# Martin resonance test and degeneracy-corrected PT2

## 1. Premises and conventions

- Energies are divided by $hc$ and frequencies by $c$, so all are wavenumbers. The molecule does not rotate, and vibrational angular momentum is left out.
- $q_r$ are dimensionless normal coordinates, $p_r=-i\,\partial/\partial q_r$, and
$$H=H_0+V,\qquad H_0=\tfrac12\sum_r\omega_r(p_r^2+q_r^2),\qquad V=\tfrac16\sum_{rst}\phi_{rst}\,q_rq_sq_t .$$
- The sum in $V$ is unrestricted, and $\phi_{rst}$ is symmetric in its indices. Different letters denote different modes from here on.
- One cubic constant is treated at a time; the others are set to zero.
- $|v_r,v_s\rangle$ is a product of oscillator states, with
$$\langle v+1|q|v\rangle=\sqrt{\tfrac{v+1}{2}},\qquad \langle v+2|q^2|v\rangle=\tfrac12\sqrt{(v+1)(v+2)} .$$

$V$ is odd under reversal of all coordinates, so its diagonal elements vanish. For a nondegenerate state $a$ the first-order energy correction is therefore zero, and the second-order correction is

$$E_a^{(2)}=\sum_{b\ne a}\frac{|V_{ab}|^2}{E_a^0-E_b^0}. \tag{1}$$

This is the cubic part of VPT2. A term of (1) diverges when $E_b^0\to E_a^0$ with $V_{ab}\neq0$.

## 2. The two resonant couplings

**Type 1, $2\omega_r\approx\omega_s$.** Three index orders give the same product, so $V=\tfrac12\phi_{rrs}q_r^2q_s$. The near-degenerate states are $|0,1\rangle$ and $|2,0\rangle$:

$$W=\tfrac12\phi_{rrs}\,\langle2|q_r^2|0\rangle\langle0|q_s|1\rangle
=\tfrac12\phi_{rrs}\cdot\tfrac1{\sqrt2}\cdot\tfrac1{\sqrt2}=\frac{\phi_{rrs}}4 . \tag{2}$$

**Type 2, $\omega_r+\omega_s\approx\omega_t$.** Six index orders give $V=\phi_{rst}q_rq_sq_t$. The states are $|1,1,0\rangle$ and $|0,0,1\rangle$, in the order $r,s,t$:

$$W=\phi_{rst}\left(\tfrac1{\sqrt2}\right)^3=\frac{\phi_{rst}}{2\sqrt2}. \tag{3}$$

Zero-point energies cancel in the differences of zeroth-order energies. The detunings are $2\omega_r-\omega_s$ and $\omega_r+\omega_s-\omega_t$, up to a sign fixed by which state is subtracted from which.

The resonant part of $V$ exchanges two quanta of $r$ for one of $s$ (type 1), or one quantum each of $r$ and $s$ for one of $t$ (type 2). Applied to either state of a pair above, it leads to the other state of that pair and nowhere else. Each pair is thus closed under the resonant part of $V$.

## 3. The resonant term inside VPT2

Take type 1 and the state $|0,1\rangle$. Equation (1) has four terms:

| partner | $\lvert V_{ab}\rvert^2$ | $E_a^0-E_b^0$ |
|---|---|---|
| $\lvert0,0\rangle$ | $\phi_{rrs}^2/32$ | $\omega_s$ |
| $\lvert0,2\rangle$ | $\phi_{rrs}^2/16$ | $-\omega_s$ |
| $\lvert2,0\rangle$ | $\phi_{rrs}^2/16$ | $\omega_s-2\omega_r$ |
| $\lvert2,2\rangle$ | $\phi_{rrs}^2/8$ | $-(2\omega_r+\omega_s)$ |

The ground state has two terms: $-\phi_{rrs}^2/(32\omega_s)$ from $|0,1\rangle$ and $-\phi_{rrs}^2/[16(2\omega_r+\omega_s)]$ from $|2,1\rangle$. Subtract them. The $1/\omega_s$ terms cancel, since $\tfrac1{32}-\tfrac1{16}+\tfrac1{32}=0$, and the fundamental of $s$ shifts by

$$\Delta\nu_s=\frac{\phi_{rrs}^2}{16}\left[\frac1{\omega_s-2\omega_r}-\frac1{\omega_s+2\omega_r}\right]. \tag{4}$$

The first term is $W^2/(\omega_s-2\omega_r)$. It comes from the closed pair, and it alone diverges at $2\omega_r=\omega_s$.

## 4. Solving the pair

Let $a,b$ be a closed pair with coupling $W\ne0$. Define

$$\delta=E_a^0-E_b^0,\qquad \varepsilon=\tfrac12|\delta|,\qquad \sigma=\operatorname{sgn}\delta,\qquad \bar E=\tfrac12(E_a^0+E_b^0).$$

The secular equation is

$$(E_a^0-\lambda)(E_b^0-\lambda)-W^2=0 .$$

Insert $E_{a,b}^0=\bar E\pm\tfrac12\delta$. Then $(\lambda-\bar E)^2-\tfrac14\delta^2=W^2$, so

$$\lambda_\pm=\bar E\pm\sqrt{\varepsilon^2+W^2}. \tag{5}$$

The upper zeroth-order level is $\bar E+\varepsilon$ and the lower is $\bar E-\varepsilon$. Assign $\lambda_+$ to the upper and $\lambda_-$ to the lower. State $a$ then shifts by

$$\sigma f,\qquad f=\sqrt{\varepsilon^2+W^2}-\varepsilon=\frac{W^2}{\sqrt{\varepsilon^2+W^2}+\varepsilon}, \tag{6}$$

and state $b$ by $-\sigma f$. Second-order theory gives state $a$ the shift

$$\frac{W^2}{\delta}=\sigma\,\frac{W^2}{2\varepsilon}. \tag{7}$$

## 5. The VPT2 error and the Martin test

The magnitude of the VPT2 error for the pair is

$$D=\frac{W^2}{2\varepsilon}-f .$$

From (6), $(f+\varepsilon)^2=\varepsilon^2+W^2$, hence $f^2+2\varepsilon f=W^2$. Divide by $2\varepsilon$:

$$D=\frac{f^2}{2\varepsilon}=\frac{f^2}{|\delta|}. \tag{8}$$

So $D>0$: VPT2 overestimates the repulsion of the two levels.

For $|W|\ll\varepsilon$ the expansion of the root is

$$f=\frac{W^2}{2\varepsilon}-\frac{W^4}{8\varepsilon^3}+O(W^6/\varepsilon^5).$$

The leading error is therefore

$$M=\frac{W^4}{8\varepsilon^3}=\frac{W^4}{|\delta|^3}. \tag{9}$$

With (2) and (3):

$$M_{rrs}=\frac{\phi_{rrs}^4}{256\,|2\omega_r-\omega_s|^3},\qquad
M_{rst}=\frac{\phi_{rst}^4}{64\,|\omega_r+\omega_s-\omega_t|^3}. \tag{10}$$

**Test.** Choose a tolerance $\tau$. Flag the pair as resonant if $M>\tau$. Solving $M=\tau$ for the detuning, the pair is flagged when

$$|\delta|<\delta_*=|W|\left(\frac{|W|}{\tau}\right)^{1/3}. \tag{11}$$

**What the test guarantees.** Divide (8) by (9) and insert the second form of (6):

$$\frac DM=\frac{4\varepsilon^2f^2}{W^4}=\left(\frac{2}{1+\sqrt{1+\kappa^2}}\right)^2,\qquad \kappa=\frac{|W|}{\varepsilon}=\frac{2|W|}{|\delta|}. \tag{12}$$

This ratio is below 1 for every $\kappa>0$ and tends to 1 as $\kappa\to0$. Two consequences hold for a closed pair:

- $M$ is an upper bound on the VPT2 error. An unflagged pair has an error below $\tau$.
- A flagged pair can still have $D<\tau$, because $M$ exceeds $D$.

**Signs.** The signed error of state $a$, VPT2 minus eigenvalue, is $\sigma D$, with leading term $W^4/\delta^3$. For state $b$ it is the opposite. The absolute values in (10) make the test independent of the choice of state.

## 6. Degeneracy-corrected PT2

Each term of (1) has the form (7), with its own coupling $k_{ab}=|V_{ab}|$, half-gap $\varepsilon_{ab}=\tfrac12|E_a^0-E_b^0|$ and sign $\sigma_{ab}=\operatorname{sgn}(E_a^0-E_b^0)$. DCPT2 replaces it by the shift (6) of the corresponding pair:

$$\sigma_{ab}\frac{k_{ab}^2}{2\varepsilon_{ab}}\;\longrightarrow\;\sigma_{ab}\left(\sqrt{\varepsilon_{ab}^2+k_{ab}^2}-\varepsilon_{ab}\right). \tag{13}$$

Properties of one replaced term, indices dropped and $k>0$:

1. **Finite at degeneracy.** At $\varepsilon=0$ its magnitude is $k$.
2. **Bounded slope.** $df/d\varepsilon=\varepsilon/\sqrt{\varepsilon^2+k^2}-1$ lies between $-1$ and 0. The magnitude falls steadily from $k$ towards 0 as $\varepsilon$ grows.
3. **VPT2 limit.** By (9) and (12) it is smaller in magnitude than the VPT2 term by less than $k^4/(8\varepsilon^3)$, and the difference approaches $k^4/(8\varepsilon^3)$ for $k/\varepsilon\to0$.
4. **Sign at degeneracy.** When $\delta$ passes through zero, $\sigma$ changes sign and the shift of a labelled state jumps by $2k$. The two energies (5), taken as a set, are continuous. At $\delta=0$ one state is given $+k$ and the other $-k$.

### The replacement acts on energies of pairs

Collect the resonant terms of (1) for a general state $|v_r,v_s\rangle$, type 1, with $\Delta=2\omega_r-\omega_s$. The partners are $|v_r+2,v_s-1\rangle$ and $|v_r-2,v_s+1\rangle$:

$$E_{\rm res}=\frac{\phi_{rrs}^2}{32\Delta}\left[v_r(v_r-1)(v_s+1)-(v_r+1)(v_r+2)v_s\right].$$

With $n=v+\tfrac12$ this becomes

$$E_{\rm res}=\frac{\phi_{rrs}^2}{32\Delta}\left[n_r^2-4n_rn_s+\tfrac34\right]. \tag{14}$$

The coefficient of $n_rn_s$, a part of the anharmonicity constant $x_{rs}$, is $-\phi_{rrs}^2/(8\Delta)$. The fundamental of $s$ contains half of it, $-\phi_{rrs}^2/(16\Delta)$, in agreement with (4).

Suppose (13) were applied to this coefficient instead of to the pair. Matching $k'^2/(2\varepsilon)=\phi_{rrs}^2/(8|\Delta|)$ with $\varepsilon=|\Delta|/2$ gives $k'^2=\phi_{rrs}^2/8$. At $\Delta\to0$ the fundamental would shift by $\tfrac12k'=|\phi_{rrs}|/(4\sqrt2)$. The pair has the shift $|W|=|\phi_{rrs}|/4$. The two differ because $f$ is not linear in $k^2$. Here $k$ is therefore the matrix element of the pair.

### Where DCPT2 stops reproducing the eigenvalues

For a closed pair, (13) equals the eigenvalue shift. A state with two resonant partners differs. Take $|4,0\rangle,|2,1\rangle,|0,2\rangle$ at $\Delta=0$. The neighbouring couplings are $\sqrt{3/8}\,\phi_{rrs}$ and $\sqrt{1/8}\,\phi_{rrs}$. A three-level chain with equal diagonal elements has the eigenvalue shifts $0$ and $\pm\sqrt{k_1^2+k_2^2}$, here

$$0,\qquad \pm\frac{|\phi_{rrs}|}{\sqrt2}.$$

DCPT2, with signs taken from $\Delta\to0^+$, gives

$$\sqrt{\tfrac38}\,|\phi_{rrs}|,\qquad \left(\sqrt{\tfrac18}-\sqrt{\tfrac38}\right)|\phi_{rrs}|,\qquad -\sqrt{\tfrac18}\,|\phi_{rrs}| .$$

These are finite but are not the eigenvalues. The pairwise formula adds two shifts where the matrix adds two squared couplings.

## 7. Illustration: H₂O-type and HDO-type models

Each system is a two-level vibrational model of a single molecule. Mode $r$ is a bend and mode $s$ a stretch; in the HDO-type model $s$ is the O–D stretch. All parameters are assumed:

- H₂O-type: $\omega_r=$ 1650 cm⁻¹, $\omega_s=$ 3830 cm⁻¹.
- HDO-type: $\omega_r=$ 1440 cm⁻¹, $\omega_s=$ 2820 cm⁻¹.
- Both: $\phi_{rrs}=$ 300 cm⁻¹ and tolerance $\tau=$ 1 cm⁻¹.

The common cubic constant makes the detuning the single cause of any difference in the shifts. The model keeps the closed pair $|0,1\rangle,|2,0\rangle$ and drops all other couplings.

By (2), $W=$ 75.0 cm⁻¹. By (11), pairs with $|\delta|$ below $\delta_*=$ 316.3 cm⁻¹ are flagged.

The Martin estimate $M$ lies above the VPT2 error $D$ throughout, with a wide gap at small detuning that closes as $|\delta|$ grows. Both are plotted against $|\delta|$ on logarithmic axes, with the coupling fixed at $W=$ 75.0 cm⁻¹. At $\delta_*$, where $M$ crosses the tolerance $\tau=$ 1 cm⁻¹, the two curves are already close together.

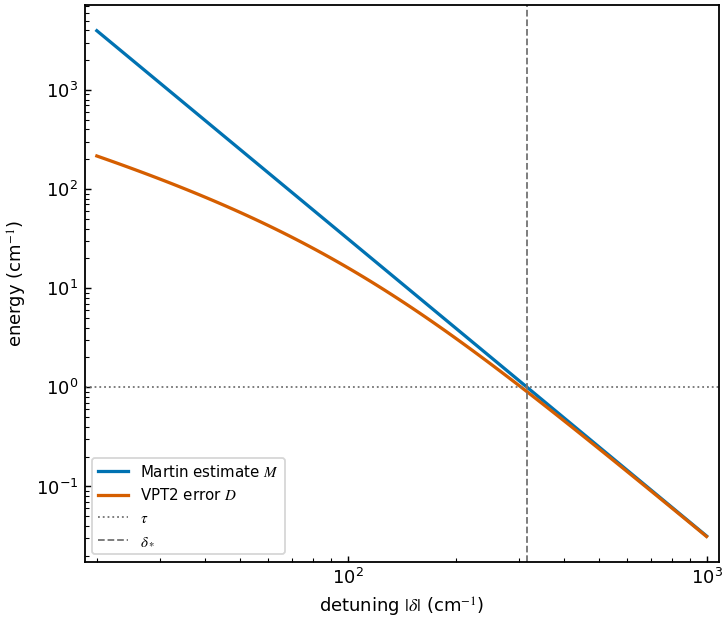

With $a=|0,1\rangle$ and $\delta=\omega_s-2\omega_r$, in cm⁻¹ except for the ratio:

| quantity | H₂O-type | HDO-type |
|---|---|---|
| $\delta$ | 530.0 | -60.0 |
| Martin estimate $M$ | 0.21 | 146.48 |
| VPT2 shift $W^2/\delta$ | 10.61 | -93.75 |
| DCPT2 shift $\sigma f$ | 10.41 | -50.78 |
| VPT2 error $D$ | 0.20 | 42.97 |
| $D/M$ from (12) | 0.962 | 0.293 |
| $\nu_s$, VPT2 | 3840.6 | 2726.2 |
| $\nu_s$, DCPT2 | 3840.4 | 2769.2 |

Reading the table:

- **H₂O-type.** The stretch lies above the bend overtone, so it is pushed up. $M<\tau$, and the pair is not flagged. By (12) the VPT2 error is then below $\tau$ as well.
- **HDO-type.** The stretch lies below the overtone, so it is pushed down. $M>\tau$, and the pair is flagged. The VPT2 error also exceeds $\tau$.
- **Both.** The DCPT2 shift equals that from diagonalising the $2\times2$ matrix, as (6) requires. The estimate $M$ bounds the error in each case, and the bound is looser for the smaller detuning.